# Linearly interpolated etch rate: why do all my vicinal orientations end up in one edge?

> I model the wet etching of a groove in silicon whose surfaces are vicinal: flat terraces separated by steps. I know the etch rate of the terrace plane and of one tilted plane. Between them I interpolate with a rate that is linear in the surface normal, $R(\mathbf n)=\mathbf V\cdot\mathbf n$ with a constant vector $\mathbf V$.
>
> When the groove starts from a narrow line, none of the intermediate orientations appears. I get two flat facets and a sharp edge. When I start from a rounded corner, the rounding survives, but it travels without changing shape. Is this a bug, or does it follow from the interpolation? And does the interpolation have any physical meaning for steps that do not interact?

## Answer

It follows from the interpolation. A rate $\mathbf V\cdot\mathbf n$ gives every orientation in the sector the same velocity $\mathbf V$. A rounded corner therefore translates rigidly, and a groove grown from a line has no room for the sector except at a single edge. Noninteracting steps produce precisely this rate, so the collapse is a property of that step model too.

### Premises and conventions

The groove is uniform along $y$, so I work in its cross-section. The coordinate $x$ is lateral and $z$ is the depth into the crystal. The unit normal points from the etchant into the crystal:

$$\mathbf n(\theta)=(\sin\theta,\cos\theta),\qquad \boldsymbol\tau(\theta)=\mathbf n'(\theta)=(\cos\theta,-\sin\theta),\qquad \boldsymbol\tau'=-\mathbf n .$$

A prime on a function of $\theta$ is a derivative with respect to $\theta$, in radians. The angle $\theta=0$ is the terrace plane. I assume the following.

1. The front advances along $\mathbf n$ at a speed $R(\theta)>0$ that depends on the local orientation alone.
2. In the sector $0\le\theta\le\theta_m<90^\circ$ the surface is a staircase of steps of equal height $h$ and equal sign. Each step retreats in the $+x$ direction at a constant speed $u$, whatever the distance to its neighbours.
3. Every terrace sinks at the same constant rate $r$.
4. Slopes and rates are averages over many steps.

One more premise, about the groove grown from a line, comes in where it is needed.

### Step 1: noninteracting steps give a linear rate

Let $\ell$ be the mean step spacing. The depth of the surface decreases by $h$ over each distance $\ell$ in the $+x$ direction, so

$$\tan\theta=\frac{h}{\ell}.$$

At a fixed $x$, steps pass at the frequency $u/\ell$, and each passage deepens the surface by $h$. Terrace sinking adds $r$. The depth $d$ at fixed $x$ therefore grows at

$$\frac{\partial d}{\partial t}=r+\frac{hu}{\ell}=r+u\tan\theta .$$

A vertical shift of a tilted plane moves it along its normal by $\cos\theta$ times that shift. Hence

$$R(\theta)=\cos\theta\,(r+u\tan\theta)=r\cos\theta+u\sin\theta=\mathbf V\cdot\mathbf n,\qquad \mathbf V=(u,r). \tag{1}$$

The step height has dropped out. The components of $\mathbf V$ are the step speed and the terrace rate.

### Step 2: two known rates fix the vector

Take two orientations $\theta_1<\theta_2$ less than $180^\circ$ apart, with normals $\mathbf n_1,\mathbf n_2$ and rates $R_1,R_2$. Any normal between them is a combination

$$\mathbf n=\alpha\,\mathbf n_1+\beta\,\mathbf n_2,\qquad
\alpha=\frac{\sin(\theta_2-\theta)}{\sin(\theta_2-\theta_1)},\quad
\beta=\frac{\sin(\theta-\theta_1)}{\sin(\theta_2-\theta_1)}, \tag{2}$$

with $\alpha,\beta\ge0$ in the sector, and both positive strictly inside it. Taking the scalar product with $\mathbf V$ gives the interpolation

$$R(\theta)=\alpha R_1+\beta R_2. \tag{3}$$

Solving $\mathbf V\cdot\mathbf n_1=R_1$ and $\mathbf V\cdot\mathbf n_2=R_2$ gives

$$V_x=\frac{R_2\cos\theta_1-R_1\cos\theta_2}{\sin(\theta_2-\theta_1)},\qquad
V_z=\frac{R_1\sin\theta_2-R_2\sin\theta_1}{\sin(\theta_2-\theta_1)}. \tag{4}$$

If $\theta_1=0$, these reduce to $V_z=R_1=r$ and $V_x=u=(R_2-r\cos\theta_2)/\sin\theta_2$.

### Step 3: the rate satisfies $R+R''=0$

Since $\mathbf V$ is constant and $\mathbf n''=\boldsymbol\tau'=-\mathbf n$,

$$R''=\mathbf V\cdot\mathbf n''=-\mathbf V\cdot\mathbf n=-R .$$

Conversely, the general solution of $R+R''=0$ is $A\cos\theta+B\sin\theta$, which is $\mathbf V\cdot\mathbf n$ with $\mathbf V=(B,A)$. The differential equation and the linear rate are the same statement.

### Step 4: each orientation moves with velocity $\mathbf V$

Consider a smooth rounded arc of the front along which $\theta$ increases steadily. Label its points by their orientation: $\mathbf x(\theta,t)$ is the point where the normal is $\mathbf n(\theta)$. Define

$$p(\theta,t)=\mathbf x(\theta,t)\cdot\mathbf n(\theta),$$

the signed distance from the origin to the tangent line.

**Time derivative.** At fixed $\theta$ the normal is fixed, so $\partial_t p=\partial_t\mathbf x\cdot\mathbf n$. A labelled point may slide along the front, but its velocity component along $\mathbf n$ is the normal speed of the front. Thus $\partial_t p=R(\theta)$, and

$$p(\theta,t)=p_0(\theta)+R(\theta)\,t .$$

**Angular derivative.** We have $\partial_\theta p=\partial_\theta\mathbf x\cdot\mathbf n+\mathbf x\cdot\boldsymbol\tau$. The first term vanishes because $\partial_\theta\mathbf x$ is tangent to the front. So $p$ and $\partial_\theta p$ are the components of $\mathbf x$ along $\mathbf n$ and $\boldsymbol\tau$:

$$\mathbf x=p\,\mathbf n+\partial_\theta p\;\boldsymbol\tau .$$

Inserting the solution for $p$ gives

$$\mathbf x(\theta,t)=\mathbf x_0(\theta)+t\,\mathbf w(\theta),\qquad \mathbf w=R\,\mathbf n+R'\boldsymbol\tau. \tag{5}$$

For the linear rate, $R=\mathbf V\cdot\mathbf n$ and $R'=\mathbf V\cdot\boldsymbol\tau$. The vector $\mathbf w$ is then $\mathbf V$ written in the orthonormal basis $(\mathbf n,\boldsymbol\tau)$:

$$\boxed{\;\mathbf w(\theta)=\mathbf V\quad\text{for every }\theta\text{ in the sector}\;}$$

The whole arc translates rigidly. For a general rate,

$$\mathbf w'=R'\mathbf n+R\boldsymbol\tau+R''\boldsymbol\tau-R'\mathbf n=(R+R'')\,\boldsymbol\tau, \tag{6}$$

so all orientations of a sector share one velocity if and only if $R+R''=0$ there.

**Cross-check with the depth profile.** In the sector $\tan\theta=-\partial_x d$, so Step 1 reads $\partial_t d=r-u\,\partial_x d$. Its solution is

$$d(x,t)=d_0(x-ut)+rt,$$

the initial profile shifted by $ut$ sideways and $rt$ downwards. The individual steps say the same: each riser moves by $ut$ and each terrace sinks by $rt$.

### Step 5: what happens to the length of the arc

Differentiating $\mathbf x=p\,\mathbf n+\partial_\theta p\,\boldsymbol\tau$ gives $\partial_\theta\mathbf x=\rho\,\boldsymbol\tau$, where the radius of curvature is

$$\rho=p+\partial_\theta^2p=\rho_0(\theta)+(R+R'')\,t .$$

As long as $\rho\ge0$, the length of the arc between $\theta_1$ and $\theta_2$ is

$$L(t)=L_0+t\int_{\theta_1}^{\theta_2}(R+R'')\,d\theta. \tag{7}$$

For the linear rate $L(t)=L_0$. An initial rounding is neither sharpened nor widened, provided that the neighbouring parts of the front do not cut into it. Its displacement $|\mathbf V|t$ grows, however. In a drawing rescaled by $1/t$, the arc has length $L_0/t$ and shrinks to the point $\mathbf V$. This is how a finite starting shape approaches the sharp edge.

### Step 6: the groove grown from a line

Now let the groove start from a line at the origin, on a crystal surface $z=0$ that is otherwise covered by a resistant mask. For this start I take the kinematic Wulff construction as a premise: the etched region is limited by planes of all orientations that leave the line together, each at its own rate,

$$C_t=\{\,\mathbf x:\ z\ge0,\ \ \mathbf x\cdot\mathbf n(\varphi)\le R(\varphi)\,t\ \text{ for all }|\varphi|\le90^\circ\}. \tag{8}$$

The region is self-similar: $C_t$ is $C_1$ enlarged by the factor $t$.

Choose an orientation strictly inside the linear sector, and suppose that its plane touches the groove at a point $\mathbf x\in C_t$. Then $\mathbf x\cdot\mathbf n=Rt$. Using (2) and (3),

$$0=Rt-\mathbf x\cdot\mathbf n=\alpha\,(R_1t-\mathbf x\cdot\mathbf n_1)+\beta\,(R_2t-\mathbf x\cdot\mathbf n_2).$$

Both brackets are nonnegative because $\mathbf x$ lies in $C_t$, and $\alpha,\beta$ are positive. Both brackets must therefore vanish: $\mathbf x\cdot\mathbf n_1=R_1t$ and $\mathbf x\cdot\mathbf n_2=R_2t$. These two equations have one solution,

$$\boxed{\;\mathbf x=\mathbf V t\;}$$

Every intermediate orientation thus touches the groove at this one point or not at all. In three dimensions the point is a straight edge along $y$.

The edge is present if $\mathbf Vt$ belongs to $C_t$, that is, if $V_z\ge0$ and

$$\mathbf V\cdot\mathbf n(\varphi)\le R(\varphi)\quad\text{for all }|\varphi|\le90^\circ. \tag{9}$$

If a slow plane outside the sector violates (9), it cuts the point off, and the intermediate orientations have no contact at all. In both cases they occupy zero length.

### Step 7: "linear" means linear in the normal, not in the angle

Suppose you interpolate with $R=a+b\theta$ instead. Then $R''=0$ and $R+R''=R>0$. Equation (7) with $L_0=0$ gives

$$L(t)=t\int_{\theta_1}^{\theta_2}R\,d\theta=\tfrac12(R_1+R_2)(\theta_2-\theta_1)\,t, \tag{10}$$

so a rounded arc opens, if the orientations outside the sector leave it uncut. The two interpolations agree at both ends. At the middle angle, (3) gives

$$R_{\text{mid}}=\frac{R_1+R_2}{2\cos\!\big(\tfrac12(\theta_2-\theta_1)\big)}, \tag{11}$$

while the interpolation in the angle gives $\tfrac12(R_1+R_2)$. What decides the shape is $R+R''$, not the closeness of the two rates.

The same test tells you what a spacing-dependent step speed does. Write $s=\tan\theta$ and let the speed be $v(s)$. The vertical rate is $f(s)=r+s\,v(s)$, and $R=\cos\theta\,f(\tan\theta)$. Differentiating twice,

$$R'=-\sin\theta\,f+\frac{f'(s)}{\cos\theta},\qquad
R''=-\cos\theta\,f+\frac{f''(s)}{\cos^3\theta},$$

where primes on $f$ are derivatives with respect to $s$. In $R''$ the two terms with $f'(s)$ have cancelled. Hence

$$R+R''=\frac{f''(s)}{\cos^3\theta}. \tag{12}$$

Constant $v=u$ makes $f$ linear and the sector collapses. If the spacing dependence makes $f''>0$, the integral in (7) is positive and the sector, if uncut, gains length in proportion to time.

### Numerical illustration

Take a model vicinal silicon surface with these assumed parameters: a sector up to $\theta_m=$ 6°, a terrace rate $r=$ 0.02 nm/s and a rate $R(\theta_m)=$ 0.2 nm/s. The results belong to this model. Equation (4) with $\theta_1=0$ gives the step speed

$$u=\frac{R(\theta_m)-r\cos\theta_m}{\sin\theta_m},$$

which is 1.72 nm/s.

I further assume that the rates are mirror-symmetric, $R(-\theta)=R(\theta)$, and that outside the two sectors $R(\theta)\ge r\cos\theta+u|\sin\theta|$. Then (9) holds, because $u\sin\varphi\le u|\sin\varphi|$, and the edge is present.

After 3600 s of etching from a line:

| Quantity | Formula | Value |
|---|---|---|
| Lateral position of the edge | $ut$ | 6200 nm |
| Depth of the edge | $rt$ | 72 nm |
| Width of the flat bottom | $2ut$ | 1.24 × 10⁴ nm |
| Length held by orientations between 0 and $\theta_m$ | $0$ | 0 nm |

Now start from a rounded corner instead, with an assumed radius of 500 nm and the orientations from 0 to $\theta_m$. Its arc length is 52.4 nm at the start and, if uncut, still 52.4 nm at the end. By then it has moved by $|\mathbf V|t=$ 6200 nm, and its length is 0.84% of that displacement.

Finally, replace the linear rate by the interpolation in the angle, with the same two end rates. At the middle of the sector, the linear rate exceeds this replacement by 0.14%. Yet by (10) the replacement opens an arc of 41.5 nm from the line start, if uncut, where the linear rate leaves a sharp edge.

Under the rate linear in the normal the arc keeps its initial length, whereas under the interpolation in the angle it lengthens steadily, from either start. The plot shows the length $L(t)$ of an uncut arc holding the orientations from 0 to $\theta_m=$ 6°, for a line start and for a rounded corner of radius 500 nm, with the end rates fixed at 0.02 nm/s and 0.2 nm/s. The start sets only the initial length; the two lines for each interpolation are parallel.

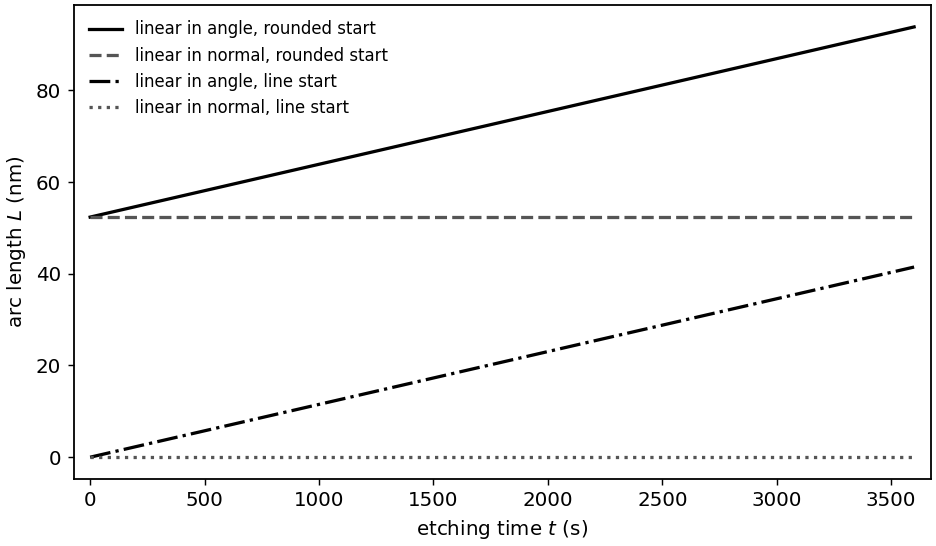

